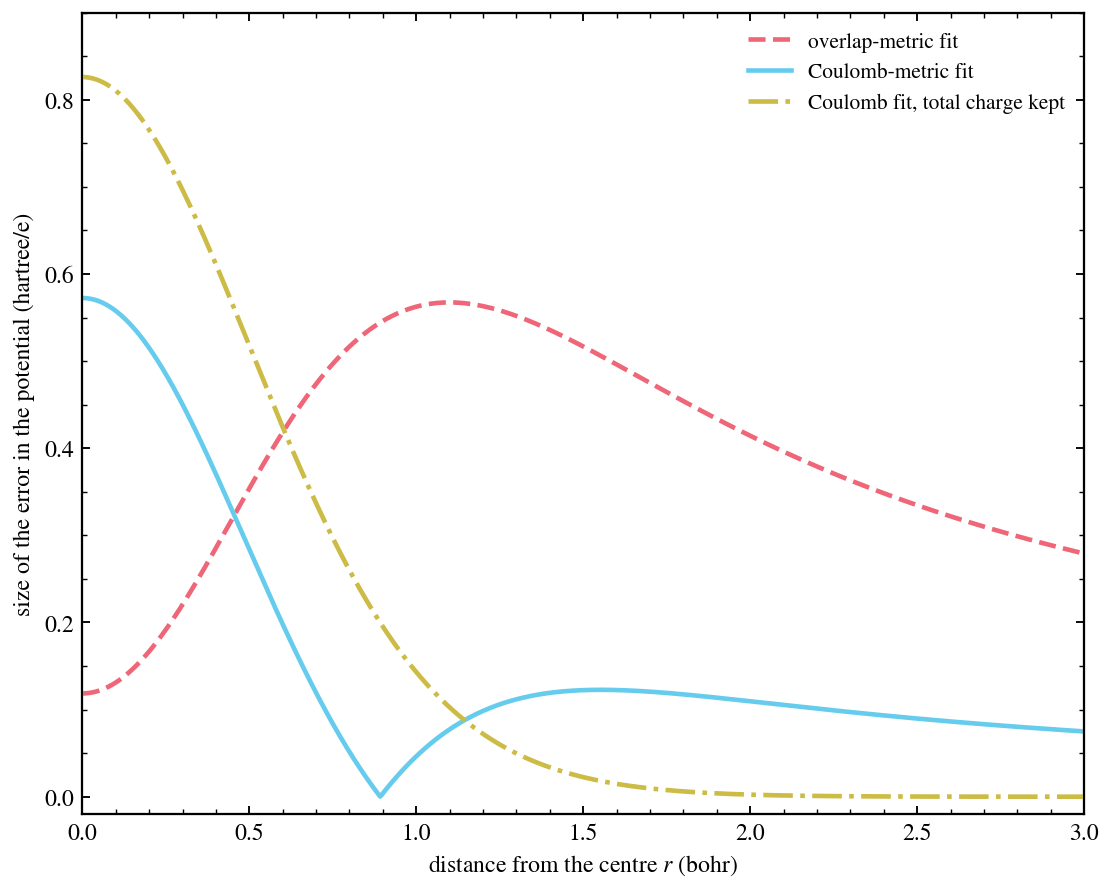

**Exercise**

A spherical cloud of total charge 1 has the density $(3/\pi)^{3/2}e^{-3r^2}$, in atomic units. A model calculation replaces it by a single broader cloud, $q\,(1/\pi)^{3/2}e^{-r^2}$, in which only the charge $q$ can be adjusted. Three recipes choose $q$:

- The overlap-metric fit minimizes the integrated square of the density difference.
- The Coulomb-metric fit minimizes the electrostatic self-repulsion of the density difference.
- The third fit keeps the total charge, which here forces $q=1$.

The figure shows the size of the resulting error in the electrostatic potential, without its sign.

You may use two facts. A unit Gaussian cloud with exponent $p$ has the potential $2\sqrt{p/\pi}$ at its centre. At $r=3$ bohr, practically all the charge of either cloud lies inside, so a unit cloud acts there as a point charge, with potential $1/r$.

1. You need the potential at one known distance from the centre. Which recipe do you choose, depending on that distance?
2. Find $q$ for the overlap-metric fit and for the Coulomb-metric fit.
3. Consider the largest distance at which your choice in part 1 changes. Which value of $q$ would make the error vanish exactly there? Use your results so far, without calculating either cloud's potential at that distance.
4. Explain the order of the choices in part 1.

**Solution**

**1.** Follow the lowest curve from left to right. The dashed overlap-metric curve is lowest out to about 0.45 bohr. The solid Coulomb-metric curve takes over until about 1.15 bohr, and beyond that the dash-dotted curve of the charge-conserving fit is lowest.

**2.** At the right edge the potentials are $1/r$ and $q/r$, so the error is $|1-q|/r$. Multiplying the height of a curve by 3 bohr gives $|1-q|$:

- Overlap metric: $0.28\times3=0.84$, so $q=1.84$ or $0.16$.
- Coulomb metric: $0.075\times3\approx0.23$, so $q\approx1.23$ or $0.77$.

The left edge decides between them. At the centre the true potential is $2\sqrt{3/\pi}=1.954$ and the fitted one is $2q/\sqrt{\pi}=1.128\,q$. The smaller candidates would give errors of 1.77 and 1.09, both above the top of the figure. The larger ones give

$$|1.954-1.128\times1.84|\approx0.12,\qquad |1.954-1.128\times1.23|\approx0.57,$$

which match the starting heights of the dashed and solid curves. Hence $q\approx1.84$ and $q\approx1.23$: both fits contain too much charge.

**3.** The last change is the crossing of the solid and dash-dotted curves. The errors there are equal in size, but their signs still have to be found.

At the centre both fitted potentials are too weak. The solid curve then comes down to zero at a sharp kink, where its error changes sign, so to the right of the kink the Coulomb-metric potential is too strong. The dash-dotted curve has not reached zero before the crossing, so its potential is still too weak there.

The two errors are therefore opposite. Since the fitted potential is proportional to $q$, the charge halfway between the two removes the error:

$$q\approx\frac{1.23+1}{2}\approx1.1.$$

**4.** Every distance has its own ideal charge, the one that makes the fitted potential exact there. The figure gives it at several places:

| Place | Ideal $q$ |
|---|---:|
| centre | $1.954/1.128\approx1.73$ |
| kink of the solid curve | $1.23$ |
| crossing used in part 3 | $1.1$ |
| far outside | $1$ |

The broad cloud gives too little potential at the centre for its charge, so it needs extra charge to compensate. Far outside, the shape no longer matters and any extra charge is pure error. As the ideal charge falls from 1.73 towards 1, the nearest available value is first 1.84, then 1.23, then 1. The choice changes whenever the ideal charge passes the midpoint between two neighbouring values.